## Third breakdown in a 1.5 nm SiON logic circuit

**Problem.** My model circuit has a total gate area $A=$ 0.01 cm² of 1.5 nm SiON. It tolerates two soft breakdowns and fails at the third. At fixed operating voltage and temperature, I assume that a test area $A_0=$ 10⁻⁶ cm² collects a mean of $(t/\eta_0)^b$ breakdown spots by time $t$, with assumed values $b=$ 1.2 and $\eta_0=$ 10¹³ s. Spots arise independently of one another, and all of them are soft.

When does the failure probability reach $p=$ 10⁻⁴? Does the circuit meet a target of 10 years at this $p$, and would it do so if the first spot were fatal? What is the Weibull slope at the failure time found? I take one year as 31557600 s.

**Solution.**

*Area scaling.* Mean numbers add over area, so the circuit has

$$x=\frac{A}{A_0}\left(\frac{t}{\eta_0}\right)^b=\left(\frac{t}{\eta}\right)^b,\qquad \eta=\eta_0\left(\frac{A_0}{A}\right)^{1/b}.$$

With my inputs, $\eta=$ 4.64 × 10⁹ s.

*Counting spots.* I divide the gate area into $n$ equal cells, each broken independently with probability $x/n$. For $n\to\infty$ the binomial distribution of the number $N$ of spots becomes

$$P(N=j)=\binom nj\left(\frac xn\right)^j\left(1-\frac xn\right)^{n-j}\to e^{-x}\frac{x^j}{j!}.$$

The $k$-th spot has appeared by time $t$ exactly when $N\ge k$. Hence

$$F_k=1-e^{-x}\sum_{j=0}^{k-1}\frac{x^j}{j!}.$$

*Low percentiles.* On differentiation the sum telescopes, and $F_k(0)=0$, so

$$\frac{dF_k}{dx}=\frac{x^{k-1}e^{-x}}{(k-1)!},\qquad F_k=\int_0^x\frac{u^{k-1}e^{-u}}{(k-1)!}\,du.$$

Since $e^{-x}\le e^{-u}\le1$ in the integral,

$$e^{-x}\frac{x^k}{k!}\le F_k\le\frac{x^k}{k!}.$$

Thus $F_k\to x^k/k!$ to leading order as $x\to0$.

*Failure time.* For $k=3$ I solve

$$1-e^{-x}\left(1+x+\frac{x^2}{2}\right)=p$$

and get $x_3=$ 0.0862. Then

$$t_3=\eta\,x_3^{1/b},$$

which is 6.02 × 10⁸ s, or 19.1 years. The leading-order form gives $x\approx(6p)^{1/3}$ and 18.7 years. This estimate is shorter because $x^3/3!$ overstates $F_3$.

If the first spot were fatal, $F_1=1-e^{-x}=p$ would give $x_1=-\ln(1-p)$ and $t_1=\eta x_1^{1/b}=$ 2.15 × 10⁶ s, or 0.0683 years. So the model circuit meets the 10-year target with two tolerated spots and misses it with none. The gain in lifetime is a factor $t_3/t_1=$ 279.

The lifetime curves for a fatal first, second and third spot draw closer together as the accepted failure probability rises, so tolerating spots gains most at small $p$. They show the time at which $F_1$, $F_2$ and $F_3$ reach $p$, with $A=$ 0.01 cm², $A_0=$ 10⁻⁶ cm², $b=$ 1.2 and $\eta_0=$ 10¹³ s held fixed. At the $p$ of the problem only the curve for the third spot lies above the 10-year target.

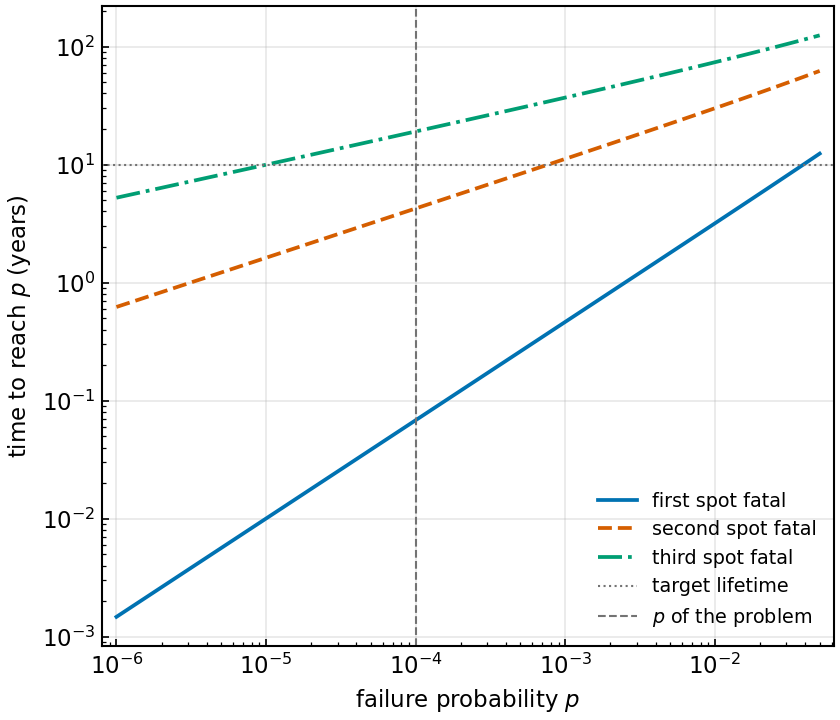

*Weibull slope.* I define the slope as the derivative of $\ln[-\ln(1-F_k)]$ with respect to $\ln t$. Since $d\ln x/d\ln t=b$,

$$m_k=\frac{b\,x^k e^{-x}}{(k-1)!\,(1-F_k)\,[-\ln(1-F_k)]}.$$

As $x\to0$, $-\ln(1-F_k)\to x^k/k!$ to leading order, and therefore $m_k\to kb$. For the third spot this limit is $3b=$ 3.60. At $t_3$ itself the formula gives $m_3=$ 3.52.

**Answer.** The failure probability reaches 10⁻⁴ after 19.1 years, with a local Weibull slope of 3.52.